# Maximum output power of a resonant-tunnelling oscillator with a cubic characteristic

A diode whose current falls by $\Delta I$ while its voltage rises by $\Delta V$ can supply power to a resonant circuit. This page shows that, for a cubic current–voltage curve biased at its centre and a sinusoidal diode voltage, the greatest mean power delivered to the load is

$$P_{\max}=\frac{3}{16}\,\Delta I\,\Delta V .$$

It is reached when the load conductance is half the peak negative conductance of the diode. We first find the power that the diode gives up at a prescribed amplitude, then the amplitude that the circuit selects, and then the leading correction from harmonics of the voltage.

## 1. Premises and conventions

1. **Instantaneous response.** The conduction current $I$ of the diode is a function of the voltage $V$ across it at the same instant. The diode has no series resistance.
2. **Cubic curve.** Over the whole range of voltage swept, $I(V)$ is a cubic polynomial. It has a local maximum, the peak $(V_p,I_p)$, and at a higher voltage a local minimum, the valley $(V_v,I_v)$. The differences $\Delta I=I_p-I_v$ and $\Delta V=V_v-V_p$ are both positive.
3. **Central bias.** An ideal voltage source holds the bias at $V_0=(V_p+V_v)/2$.
4. **Circuit.** The source is connected to the diode through an inductance $L$ and a load conductance $G_L>0$, which are in parallel with each other. A constant capacitance $C$, which includes that of the diode, lies across the diode. The elements $L$ and $C$ are lossless. Since the source is a short circuit for alternating current, the diode, $L$, $C$ and $G_L$ form a parallel resonator with $\omega_0=1/\sqrt{LC}$.
5. **Nearly sinusoidal operation.** Let $a$ be the magnitude of the steepest negative slope of $I(V)$. The pure number $\mu=(a-G_L)\sqrt{L/C}$ is small. The main result is the lowest order in $\mu$, and Section 6 derives the next order.

The sign of $I$ is chosen so that $VI$ is the power absorbed by the diode. Amplitudes are peak values, and $\langle\cdots\rangle$ is the mean over one period. The deviations from the bias point are $v=V-V_0$ and $i=I-I_0$, where $I_0=I(V_0)$.

## 2. The cubic in terms of $\Delta I$ and $\Delta V$

The slope $dI/dV$ of a cubic is a quadratic. It vanishes at the peak and at the valley, which by premise 3 lie at $v=-\Delta V/2$ and $v=+\Delta V/2$. It therefore has the form

$$\frac{di}{dv}=3b\left(v^2-\frac{\Delta V^2}{4}\right),$$

with $b>0$ because the current falls between these two points. The slope is most negative at $v=0$, where its magnitude is $a=\tfrac34 b\,\Delta V^2$. We call $a$ the **peak negative conductance**. Integrating with $i(0)=0$ gives

$$i(v)=-av+bv^3 . \tag{1}$$

There is no term in $v^2$, so the curve is odd about the bias point. At the peak,

$$i\!\left(-\frac{\Delta V}{2}\right)=\frac{a\,\Delta V}{2}-\frac{b\,\Delta V^3}{8}=\frac{a\,\Delta V}{2}-\frac{a\,\Delta V}{6}=\frac{a\,\Delta V}{3}.$$

At the valley $i$ has the opposite value, so $\Delta I=\tfrac23 a\,\Delta V$. Solving for the two coefficients,

$$a=\frac{3\,\Delta I}{2\,\Delta V},\qquad b=\frac{2\,\Delta I}{\Delta V^3}. \tag{2}$$

The peak negative conductance is thus $3/2$ times the magnitude of the slope of the straight line from peak to valley.

## 3. Power given up at a prescribed amplitude

Let the diode voltage be $v=A\cos\theta$, where the phase $\theta$ grows uniformly in time. Inserting this in (1) and using $\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta$ gives

$$i=-\left(a-\frac34 bA^2\right)A\cos\theta+\frac14 bA^3\cos3\theta . \tag{3}$$

At the fundamental frequency the diode acts as a conductance $-G_d(A)$, where

$$G_d(A)=a-\frac34 bA^2=a\left(1-\frac{A^2}{\Delta V^2}\right). \tag{4}$$

The second form uses $\tfrac34 b=a/\Delta V^2$. The quantity $G_d$ falls from $a$ at small amplitude to zero at $A=\Delta V$.

Equation (3) contains no constant term, so the mean current is $I_0$ at every amplitude, and the source supplies the mean power $V_0I_0$. Since $\langle v\rangle=\langle i\rangle=0$, the diode absorbs $\langle VI\rangle=V_0I_0+\langle vi\rangle$. The difference, $P_d=-\langle vi\rangle$, is the power that the diode converts from the bias supply into the oscillation.

The third harmonic of the current carries no mean power, because $\langle\cos\theta\cos3\theta\rangle=0$. With $\langle\cos^2\theta\rangle=\tfrac12$ we obtain

$$P_d(A)=\frac12 G_d(A)A^2=\frac12 aA^2-\frac38 bA^4 .$$

Completing the square in $A^2$,

$$P_d(A)=\frac{a^2}{6b}-\frac{3b}{8}\left(A^2-\frac{2a}{3b}\right)^2 . \tag{5}$$

The last term cannot be positive. No sinusoidal voltage about the central bias can therefore draw more than $a^2/(6b)$ from the diode, whatever circuit imposes it. To show that an oscillator attains this bound, we need a load for which $A^2=2a/(3b)$ is a stable steady state.

## 4. The amplitude selected by the circuit

### Equation of motion

Let $I_0+j$ be the current through the inductor towards the diode. The voltage across the inductor and the load, taken from the source side to the diode side, is $V_0-V=-v$. The inductor law and Kirchhoff's current law at the diode terminal then read

$$L\frac{dj}{dt}=-v,\qquad C\frac{dv}{dt}=j-G_Lv-i(v). \tag{6}$$

The static solution is $v=j=0$, so the load carries no bias current.

Define the energy of the deviations as $E=\tfrac12Cv^2+\tfrac12Lj^2$. When we differentiate it and use (6) and (1), the terms in $vj$ cancel:

$$\frac{dE}{dt}=(a-G_L)v^2-bv^4 . \tag{7}$$

If $G_L\ge a$, the right side is negative whenever $v\neq0$. Then $E$ cannot return to an earlier value, and no periodic oscillation exists. From here on we take $0<G_L<a$.

Differentiating the second equation of (6) and eliminating $dj/dt$ with the first gives

$$C\frac{d^2v}{dt^2}-\left(a-G_L-3bv^2\right)\frac{dv}{dt}+\frac{v}{L}=0 .$$

Introduce a scaled time and a scaled voltage,

$$\tau=\omega_0t,\qquad x=\frac{v}{V_s},\qquad V_s^2=\frac{a-G_L}{3b}. \tag{8}$$

We divide the equation by $V_s/L$ and use $LC\omega_0^2=1$ and $L\omega_0=\sqrt{L/C}$. With primes for derivatives with respect to $\tau$, the result is the van der Pol equation,

$$x''-\mu\,(1-x^2)\,x'+x=0,\qquad \mu=\frac{a-G_L}{\omega_0C}. \tag{9}$$

This $\mu$ is the parameter of premise 5.

### Averaging

At $\mu=0$ the solutions of (9) are sinusoids. For $\mu>0$ we change to an amplitude $r$ and a phase shift $\varphi$, defined by

$$x=r\cos\theta,\qquad x'=-r\sin\theta,\qquad \theta=\tau+\varphi .$$

The two definitions are consistent if $r'\cos\theta-r\varphi'\sin\theta=0$. Equation (9) becomes

$$-r'\sin\theta-r\varphi'\cos\theta=-\mu\,(1-r^2\cos^2\theta)\,r\sin\theta .$$

Solving these two linear equations for the derivatives,

$$r'=\mu\,r\,(1-r^2\cos^2\theta)\sin^2\theta,\qquad \varphi'=\mu\,(1-r^2\cos^2\theta)\sin\theta\cos\theta .$$

The right sides are smooth, periodic in $\theta$ and proportional to the small parameter $\mu$. These are the conditions of the averaging theorem. It allows us to replace them by their means over $\theta$, with an error of order $\mu$ over intervals of $\tau$ of order $1/\mu$. It also states that, for small enough $\mu$, a positive equilibrium of the averaged amplitude equation with nonzero slope corresponds to a periodic orbit of the same stability.

The means needed are $\langle\sin^2\theta\rangle=\tfrac12$ and $\langle\sin^2\theta\cos^2\theta\rangle=\tfrac18$. The right side of the phase equation is odd in $\theta$ and averages to zero. Hence

$$r'=\frac{\mu r}{2}\left(1-\frac{r^2}{4}\right),\qquad \varphi'=0 . \tag{10}$$

The slope of the right side of the amplitude equation is $+\mu/2$ at $r=0$ and $-\mu$ at $r=2$. The static state is therefore unstable, and the oscillation with $r=2$ is stable. To this order its angular frequency is $\omega_0$, and its voltage amplitude $A_s=2V_s$ satisfies

$$A_s^2=\frac{4\,(a-G_L)}{3b}=\Delta V^2\left(1-\frac{G_L}{a}\right). \tag{11}$$

Comparison with (4) shows that $G_d(A_s)=G_L$. The amplitude grows until the negative conductance of the diode at the fundamental cancels the load conductance.

In terms of $u=r^2$, equation (10) is the logistic equation $u'=\mu u(1-u/4)$. Its solution, written for $A=rV_s$ in the original time, is

$$A^2(t)=\frac{A_s^2}{1+\left[A_s^2/A^2(0)-1\right]e^{-t/t_g}},\qquad t_g=\frac{1}{\mu\omega_0}=\frac{C}{a-G_L}. \tag{12}$$

Every nonzero initial amplitude thus tends to $A_s$, with the settling time constant $t_g$.

## 5. The best load

In the steady state the load takes the mean power $P=G_L\langle v^2\rangle=\tfrac12G_LA_s^2$. Write $y=G_L/a$, so that $0<y<1$. Equations (11) and (2) give

$$P=\frac{2}{3b}\,G_L\,(a-G_L)=\frac34\,\Delta I\,\Delta V\;y\,(1-y). \tag{13}$$

The power tends to zero as $y\to0$, where the load draws no current, and as $y\to1$, where the amplitude vanishes. Since $y(1-y)=\tfrac14-(y-\tfrac12)^2$, the maximum lies at $y=\tfrac12$:

$$\boxed{\;P_{\max}=\frac{a^2}{6b}=\frac{3}{16}\,\Delta I\,\Delta V\quad\text{at}\quad G_L=\frac a2=\frac{3\,\Delta I}{4\,\Delta V}\;} \tag{14}$$

This equals the bound in (5), so the oscillator attains the greatest power available from a sinusoidal voltage. The result holds under premises 1 to 5 and contains neither $L$ nor $C$. Three consequences follow.

**Voltage swing.** By (11) the best amplitude is $A_{\rm opt}=\Delta V/\sqrt2$. This is $\sqrt2$ times the distance from the bias to the peak or the valley, so the voltage enters both regions of positive slope in each cycle. Premise 2 has to hold over this whole swing.

**Current waveform.** By (3) the fundamental and the third harmonic of the conduction current have the amplitudes

$$I_1=\frac{3\,\Delta I}{4\sqrt2},\qquad I_3=\frac{\Delta I}{4\sqrt2}. \tag{15}$$

The third harmonic is one third of the fundamental, even though the voltage is sinusoidal. The product $\tfrac12A_{\rm opt}I_1$ reproduces (14).

**Tolerance to the load.** Dividing (13) by (14) gives $P/P_{\max}=1-(2y-1)^2$. Any load between $a/4$ and $3a/4$ receives at least three quarters of the maximum.

The amplitude $A$, in units of $\Delta V$, is varied in the figure, which compares the power $P_d(A)$ given up by the diode with the power $\tfrac12G_LA^2$ taken by three fixed loads. Each load settles at the nonzero amplitude where its parabola crosses the diode curve. For $G_L=a/2$ the crossing lies at the top of that curve, at $A_{\rm opt}=\Delta V/\sqrt2$, while for $a/4$ and $3a/4$ it lies on either side, at $\tfrac34P_{\max}$.

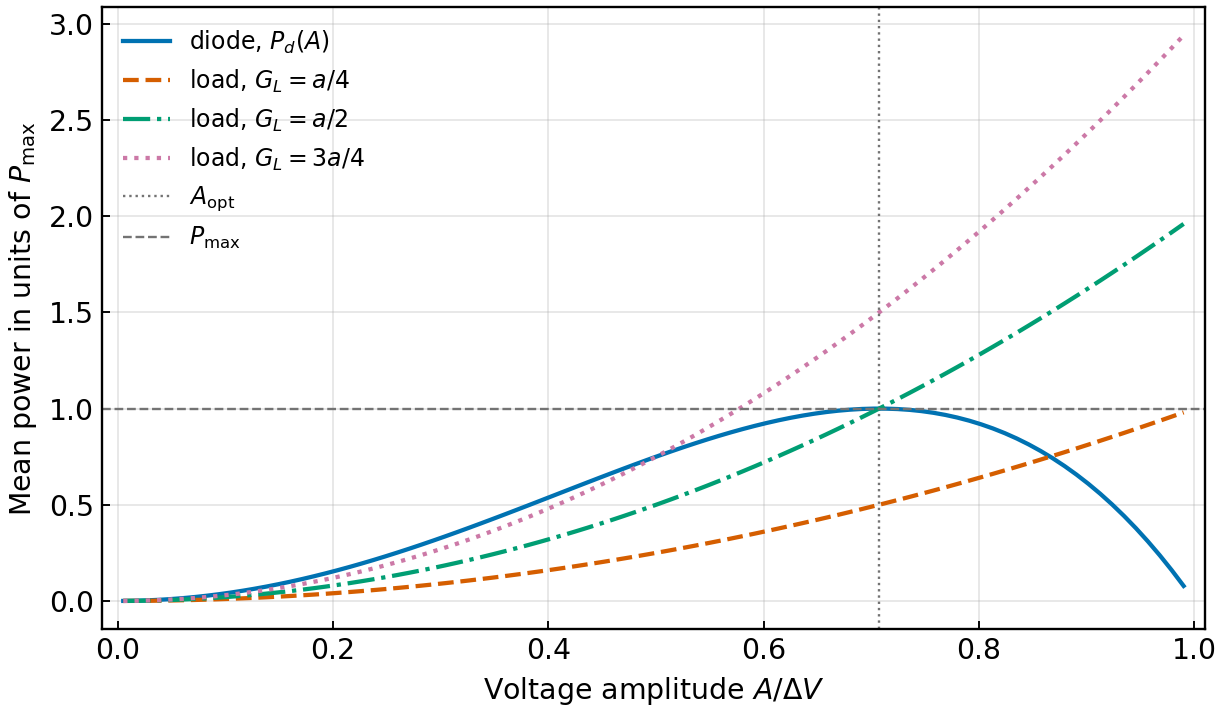

## 6. The correction from harmonics

The third harmonic of the current flows through the resonator and produces a third harmonic of the voltage. To find its effect on the power, we expand the periodic solution of (9) in $\mu$ by the Poincaré–Lindstedt method. Put $\theta=\Omega\tau$, with

$$\Omega=1+\mu\Omega_1+\mu^2\Omega_2+\dots,\qquad x=x_0+\mu x_1+\mu^2x_2+\dots,\qquad x_0=2\cos\theta .$$

Each $x_n$ has period $2\pi$, and the origin of time is chosen so that $x$ contains no term in $\sin\theta$. Equation (9) becomes

$$\Omega^2\frac{d^2x}{d\theta^2}+x=\mu\,\Omega\,\frac{d}{d\theta}\left(x-\frac{x^3}{3}\right).$$

**First order.** Since $x_0-x_0^3/3=-\tfrac23\cos3\theta$,

$$\frac{d^2x_1}{d\theta^2}+x_1=4\Omega_1\cos\theta+2\sin3\theta .$$

A term in $\cos\theta$ or $\sin\theta$ on the right would make $x_1$ grow without bound. Periodicity therefore requires $\Omega_1=0$, and $x_1=-\tfrac14\sin3\theta+d_1\cos\theta$ with a constant $d_1$.

**Second order.** The right side is now $4\Omega_2\cos\theta$ plus the derivative of $(1-x_0^2)\,x_1$ with respect to $\theta$. With $1-x_0^2=-1-2\cos2\theta$,

$$\frac{d^2x_2}{d\theta^2}+x_2=\left(4\Omega_2+\frac14\right)\cos\theta+2d_1\sin\theta+3d_1\sin3\theta+\frac34\cos3\theta+\frac54\cos5\theta .$$

Periodicity requires $\Omega_2=-\tfrac1{16}$ and $d_1=0$. Then

$$x_2=d_2\cos\theta-\frac{3}{32}\cos3\theta-\frac{5}{96}\cos5\theta .$$

**Energy balance.** The constant $d_2$ follows from (7). Over a period $E$ returns to its initial value, so $(a-G_L)\langle v^2\rangle=b\langle v^4\rangle$. In the variables (8) this reads $\langle x^4\rangle=3\langle x^2\rangle$. The terms linear in $\mu$ average to zero, and to second order

$$\langle x^2\rangle=2+\mu^2\left\langle 2x_0x_2+x_1^2\right\rangle=2+\mu^2\left(2d_2+\frac1{32}\right),$$

$$\langle x^4\rangle=6+\mu^2\left\langle 4x_0^3x_2+6x_0^2x_1^2\right\rangle=6+\mu^2\left(12d_2-\frac38+\frac38\right).$$

The balance gives $12d_2=6d_2+\tfrac3{32}$, so $d_2=\tfrac1{64}$ and $\langle x^2\rangle=2+\mu^2/16$.

To leading order, the third harmonic of the voltage is therefore $\mu/8$ times the fundamental, and the frequency lies below $\omega_0$ by the fraction $\mu^2/16$. To second order, the total load power $G_LV_s^2\langle x^2\rangle$ is

$$P_{\rm tot}=P\left(1+\frac{\mu^2}{32}\right), \tag{16}$$

with $P$ given by (13). Half of the addition is in the fundamental and half in the third harmonic.

Let $\mu_*=a/(2\omega_0C)$ be the value of $\mu$ at $G_L=a/2$. For any other load $\mu=2\mu_*(1-y)$, and (16) becomes

$$\frac{P_{\rm tot}}{P_{\max}}=4y(1-y)+\frac{\mu_*^2}{2}\,y(1-y)^3 .$$

The derivative of $y(1-y)^3$ at $y=\tfrac12$ is $-\tfrac14$. To second order the maximum thus satisfies $4(1-2y)=\mu_*^2/8$, which gives $y=\tfrac12-\mu_*^2/64$. This shift changes the power at order $\mu_*^4$, so the greatest total power is $P_{\max}(1+\mu_*^2/32)$ to second order. It exceeds $P_{\max}$ without contradicting (5), because that bound was derived for a sinusoidal voltage. Both the best load and the greatest power tend to (14) as $\mu_*\to0$.

## 7. Numerical illustration

Consider a GaAs/AlAs double-barrier diode with $\Delta I$ = 10 mA and $\Delta V$ = 0.3 V. We model it by premises 1 to 5, and the values below are those of this model.

Equation (2) gives $a$ = 50 mS and $b$ = 0.741 A/V³. Oscillation requires $G_L<a$, that is, a load resistance above 20 Ω. By (14) the best load is $G_L$ = 25 mS, or 40 Ω, and the greatest sinusoidal power is

**$P_{\max}$ = 0.5625 mW.**

The voltage amplitude is then 212 mV, while the peak and the valley lie 150 mV on either side of the bias. By (15) the conduction current has a fundamental of 5.30 mA and a third harmonic of 1.77 mA. Equations (11) and (13) give the dependence on the load:

| $G_L/a$ | Load resistance (Ω) | Amplitude $A_s$ (mV) | Power $P$ (mW) |
|---|---|---|---|
| 1/8 | 160 | 281 | 0.2461 |
| 1/4 | 80 | 260 | 0.4219 |
| 1/2 | 40 | 212 | 0.5625 |
| 3/4 | 26.7 | 150 | 0.4219 |
| 7/8 | 22.9 | 106 | 0.2461 |

To evaluate premise 5, take an assumed resonance frequency $\omega_0/2\pi$ of 100 GHz and an assumed total capacitance of 200 fF. These fix $L$ = 12.7 pH. At the best load $\mu_*$ = 0.199, and the settling time constant in (12) is 8 ps.

By Section 6, the third harmonic of the voltage is 2.49 % of the fundamental, and the frequency lies 0.247 % below the resonance frequency. The correction (16) raises the total load power by 0.124 %, to 0.5632 mW. To this order, the model oscillator delivers the power $\tfrac3{16}\,\Delta I\,\Delta V$ to within one per cent.